\section{Uniform permittivity in the two-polarity trap formula}

A trap in an insulating film between two metal electrodes opens a leakage path at one onset voltage for each polarity. Let the film occupy $0<x<d$, let $V_1$ be the onset magnitude for electron injection from the electrode at $x=0$, and let $V_2$ be the one for injection from $x=d$. For elastic tunnelling in a uniform film with equal electrodes, the two readings give the trap position and its energy above the zero-bias Fermi level:
\begin{equation}
\frac{x}{d}=\frac{V_2}{V_1+V_2},\qquad
E=\frac{qV_1V_2}{V_1+V_2}.
\label{eq:result}
\end{equation}
This page drops one assumption, the uniform permittivity of the film. The depth then acquires a correction, while the energy keeps its form. The size of the correction is worked out for a model of a 5 nm ZrO$_2$ memory capacitor with TiN electrodes.

\subsection{Conventions and premises}

The elementary charge $q$ is positive, and all energies are electron energies. Both voltages are positive magnitudes. The length $d$ is the whole distance between the metals, including any interfacial layer. The energy $E>0$ is the level at which the trap accepts an electron, measured at zero bias from the common Fermi level of the electrodes.

The following premises hold throughout:
\begin{itemize}
\item The trap is a single sharp level, and electrons enter and leave it elastically.
\item The Fermi edges are sharp, as at zero temperature.
\item The electrodes are perfect conductors, so the whole applied voltage drops between $x=0$ and $x=d$.
\item The permittivity $\varepsilon(x)>0$ depends on depth but not on voltage.
\item Any fixed charge in the film stays the same during the voltage sweep.
\end{itemize}
``Onset'' means the onset of the current through the trap, with any direct tunnelling current subtracted.

\subsection{Where the assumption enters}

The electrostatic problem is linear, so the potential is a zero-bias part plus a part $\psi(x)$ proportional to the applied voltage. The zero-bias part contains the effect of fixed charge, and it is already included in $E$. The applied part contains no charge of its own inside the film. With the electrode at $x=d$ positive by $V$, it obeys
\begin{equation}
\frac{d}{dx}\!\left[\varepsilon(x)\frac{d\psi}{dx}\right]=0,
\qquad \psi(0)=0,\qquad \psi(d)=V .
\label{eq:poisson}
\end{equation}
The bracket is therefore constant across the film. Dividing by $\varepsilon$ and integrating gives $\psi(x)=V\,w(x)$, with the voltage fraction
\begin{equation}
w(x)=\frac{\displaystyle\int_0^x dx'/\varepsilon(x')}
{\displaystyle\int_0^d dx'/\varepsilon(x')} .
\label{eq:w}
\end{equation}
It rises strictly from 0 to 1, because the integrand is positive.

Now follow the trap level. For injection from $x=0$, the level lies at $E-qVw$ relative to the emitter's Fermi level. Electrons can enter elastically once this difference has fallen to zero. At that voltage the collector's Fermi level lies $qV$ below the trap, so the electron can leave into an empty state. The onset condition is $E=qV_1w$.

For the opposite polarity, the emitter is at $x=d$. The part of the voltage between emitter and trap is now $1-w$, and the same argument gives $E=qV_2(1-w)$. The two conditions together are
\begin{equation}
qV_1w=E,\qquad qV_2(1-w)=E .
\label{eq:onsets}
\end{equation}
Equating the left-hand sides gives $V_1w=V_2(1-w)$, and hence
\begin{equation}
w=\frac{V_2}{V_1+V_2},\qquad
E=\frac{qV_1V_2}{V_1+V_2}.
\label{eq:general}
\end{equation}

Uniformity has not been used so far. It enters in the last step, where a constant $\varepsilon$ turns equation~\eqref{eq:w} into $w=x/d$ and equation~\eqref{eq:general} into equation~\eqref{eq:result}. Two consequences follow:
\begin{itemize}
\item The energy formula holds for every profile $\varepsilon(x)$ allowed by the premises. Its correction is zero.
\item The readings fix a voltage fraction. A depth follows after a permittivity profile has been supplied.
\end{itemize}

The two onsets cannot reveal a wrong profile. Any positive pair $V_1,V_2$ gives a fraction between 0 and 1, and any strictly rising $w(x)$ assigns one depth to that fraction. There are two readings and two unknowns, so no reading is left over as a check.

\subsection{The first correction}

Choose a constant reference permittivity $\varepsilon_f$ and write the profile as
\begin{equation}
\frac{1}{\varepsilon(x)}=\frac{1+g(x)}{\varepsilon_f},
\qquad G(x)=\int_0^x g(x')\,dx' .
\label{eq:g}
\end{equation}
A positive $g$ marks a region of lower permittivity, which takes a larger field. Equation~\eqref{eq:w} becomes
\begin{equation}
w=\frac{x+G(x)}{d+G(d)}
\quad\Longrightarrow\quad
x+G(x)=w\,[d+G(d)] .
\label{eq:implicit}
\end{equation}
Here $w$ is the number obtained from the readings, and $x$ is the unknown. Let $x_0=wd$ be the depth from the uniform-film formula. To sort the terms by order, replace $g$ by $\lambda g$, expand $x=x_0+\lambda x_1+\lambda^2x_2+\dots$, and set $\lambda=1$ at the end. For $g$ continuous at $x_0$, the first two orders are
\begin{equation}
x_1=w\,G(d)-G(x_0),\qquad
x_2=-g(x_0)\,x_1 .
\label{eq:first}
\end{equation}

Call $x+G(x)$ the electrical thickness between the electrode at $x=0$ and the depth $x$. The first correction has two parts. The term $wG(d)$ accounts for the changed electrical thickness of the whole film. The term $-G(x_0)$ accounts for the changed electrical thickness between $x=0$ and $x_0$.

If $g=0$ everywhere between $x_0$ and $x_0+x_1$, then $G$ has the same value at both points. In that case $x_0+x_1$ solves equation~\eqref{eq:implicit} in full, and it is the sole solution because $w(x)$ rises strictly. This is the situation when the non-uniformity sits in thin layers at the electrodes and the trap sits well inside the film.

\subsection{Layers at the electrodes}

Let a layer of permittivity $\varepsilon_i$ and thickness $t_0$ lie at $x=0$, and another of thickness $t_d$ at $x=d$. Between them the permittivity is $\varepsilon_f$. With $r=\varepsilon_f/\varepsilon_i$, the function $g$ equals $r-1$ inside the layers and zero elsewhere. Define the excess electrical thicknesses
\begin{equation}
s_0=(r-1)t_0,\qquad s_d=(r-1)t_d .
\label{eq:s}
\end{equation}
For a trap between the layers, $G(x)=s_0$ and $G(d)=s_0+s_d$. Equation~\eqref{eq:implicit} then gives
\begin{equation}
x=w(d+s_0+s_d)-s_0
=x_0+\frac{V_2s_d-V_1s_0}{V_1+V_2}.
\label{eq:layers}
\end{equation}
The correction is linear in the layer thicknesses, with no higher terms as long as the trap lies between the layers.

The sign can be understood directly. For $r>1$, a layer at $x=0$ takes more voltage than its thickness suggests. The measured fraction $w$ is then reached closer to $x=0$, so the corrected depth is smaller. A layer at $x=d$ does the reverse. Two identical layers shift the depth by $(2w-1)s_0$, which vanishes for $V_1=V_2$, as the mirror symmetry of the stack requires.

Before using equation~\eqref{eq:layers}, check that the trap lies between the layers. Evaluating $w(x)$ at the two inner boundaries gives the condition
\begin{equation}
\frac{r\,t_0}{d+s_0+s_d}<w<1-\frac{r\,t_d}{d+s_0+s_d}.
\label{eq:inside}
\end{equation}
If $w$ is below the lower bound, the trap is in the layer at $x=0$. There $G(x)=(r-1)x$, and the depth is
\begin{equation}
x=\frac{w(d+s_0+s_d)}{r}.
\label{eq:inlayer}
\end{equation}

\subsection{Size in the memory capacitor}

Take $d=$ 5 nm and the onset readings $V_1=$ 1.0 V and $V_2=$ 1.5 V. The voltage fraction is $w=$ 0.600, and the trap energy is 0.600 eV. The uniform-film formula places the trap at $x_0=$ 3 nm.

The layer model uses an assumed relative permittivity of 30 for the ZrO$_2$ film and an assumed value of 10 for an interfacial layer at TiN. The assumed layer thickness is 0.5 nm. The corrected depths belong to this model. Each layer has an excess electrical thickness of 1 nm, and equation~\eqref{eq:layers} gives:

\begin{center}
\begin{tabular}{lcc}
Position of the layer & Depth $x$ (nm) & Correction (nm)\\
\hline
no layer & 3 & 0\\
at $x=0$ & 2.60 & −0.400\\
at $x=d$ & 3.60 & 0.600\\
at both electrodes & 3.20 & 0.200
\end{tabular}
\end{center}

Condition~\eqref{eq:inside} is met in all three layered cases. The layer at $x=0$ reduces the inferred depth by 13.3 \%. The energy is the same in every row.

Compared with the uniform-film depth $x_0$, the inferred depth is smaller for a layer at $x=0$ and larger for a layer at $x=d$ at every voltage fraction between 0 and 1, while with layers at both electrodes the correction changes sign at $w=1/2$. The correction $x-x_0$ is plotted against $w$ for a film of 5 nm, with the layer thickness fixed at 0.5 nm and the relative permittivities at 30 for the film and 10 for the layers. Each kink marks a trap at the inner boundary of a layer, and the correction shrinks from there towards the adjacent electrode.

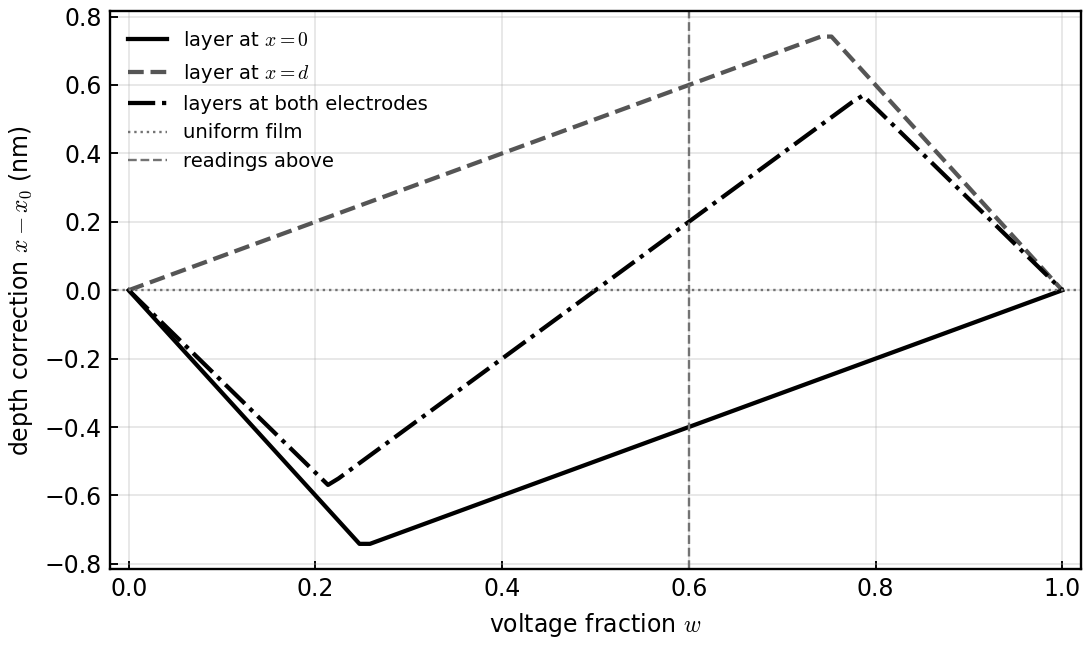

The same correction can be seen from the voltage side. Put a trap with the energy found above at the corrected depth of 2.60 nm. In a uniform film its onsets would be 1.15 V for injection from $x=0$ and 1.25 V for injection from $x=d$. The layer at $x=0$ moves them to 1.0 V and 1.5 V. The first onset falls because a larger share of the voltage now acts between that electrode and the trap. The second rises because a smaller share acts on the other side.

\subsection{Comparison with the reading error}

Suppose both onset readings have independent errors with an assumed standard deviation $\sigma_V=$ 0.05 V. Linear error propagation in equation~\eqref{eq:result} gives
\begin{equation}
\sigma_x=\frac{d\,\sigma_V\sqrt{V_1^2+V_2^2}}{(V_1+V_2)^2},
\qquad
\sigma_E=q\sigma_V\sqrt{w^4+(1-w)^4}.
\label{eq:errors}
\end{equation}
The results are $\sigma_x=$ 0.0721 nm and $\sigma_E=$ 0.0197 eV. The depth correction for the layer at $x=0$ is larger than $\sigma_x$. Repeating the sweep reduces the random error of the mean, but it leaves this shift in place.

Setting the magnitude of the correction equal to $\sigma_x$ gives the layer thickness at which the two are equal:
\begin{equation}
t_0=\frac{\sigma_x}{(1-w)(r-1)} .
\label{eq:tmin}
\end{equation}
For the model values this is 0.0901 nm.

\subsection{What a capacitance measurement adds}

For an area $A$, the capacitance of the layered stack is
\begin{equation}
C=\frac{\varepsilon_fA}{d+S},\qquad S=s_0+s_d ,
\label{eq:cap}
\end{equation}
provided that the trap's charge does not follow the measuring signal. If $\varepsilon_f$, $A$ and $d$ are known, $C$ supplies the sum $S$. It does not say how $S$ is divided between the electrodes. For $r>1$, $s_0$ can lie anywhere from 0 to $S$, so equation~\eqref{eq:layers} leaves the interval
\begin{equation}
w(d+S)-S\le x\le w(d+S)
\label{eq:window}
\end{equation}
for a trap between the layers. Its width is $S$ if the trap lies between the layers for every division of $S$.

In the model, one layer lowers the capacitance to 0.833 times the uniform-film value, whichever electrode it touches. The two placements nevertheless give depths of 2.60 nm and 3.60 nm. To choose between them, you need to know which interface carries the layer.

\subsection{A film with graded permittivity}

When the permittivity also varies at the trap, the first correction can be followed by higher terms. A linear variation of $1/\varepsilon$ shows this:
\begin{equation}
g(x)=a\left(1-\frac{2x}{d}\right),\qquad
G(x)=ax\left(1-\frac{x}{d}\right),\qquad 0<a<1 .
\label{eq:graded}
\end{equation}
Since $G(d)=0$, equation~\eqref{eq:first} gives
\begin{equation}
x_1=-a\,d\,w(1-w),\qquad
x_2=a^2d\,w(1-w)(1-2w).
\label{eq:gradedcorr}
\end{equation}
Equation~\eqref{eq:implicit} is quadratic in $x$ here, and its root between 0 and $d$ is
\begin{equation}
x=\frac{2wd}{1+a+\sqrt{(1+a)^2-4aw}} .
\label{eq:gradedfull}
\end{equation}

With an assumed grading $a=$ 0.2, the relative permittivity runs from 25 at $x=0$ to 37.5 at $x=d$. For the same readings, the first correction is −0.240 nm and the second is −0.0096 nm. The full solution differs from $x_0$ by −0.247 nm. Adding the second term brings the expansion closer to the full solution.

\subsection{Worked check: a trap inside the layer}

Use the model with one layer at $x=0$, and take a second trap with $V_1=$ 2.4 V and $V_2=$ 0.4 V. The fraction is $w=$ 0.143, below the lower bound of 0.250 in condition~\eqref{eq:inside}. Equation~\eqref{eq:layers} would give −0.143 nm, a position outside the insulator. Equation~\eqref{eq:inlayer} applies instead and gives $x=$ 0.286 nm. The uniform-film formula would give 0.714 nm, which is beyond the layer. The trap energy follows from the readings as before and is 0.343 eV.

The order of work is therefore:
\begin{enumerate}
\item Compute $E$ and $w$ from equation~\eqref{eq:general}.
\item State the permittivity profile and locate $w$ with condition~\eqref{eq:inside}.
\item Convert $w$ to a depth with equation~\eqref{eq:layers} or~\eqref{eq:inlayer}, or with equation~\eqref{eq:implicit} for a general profile.
\end{enumerate}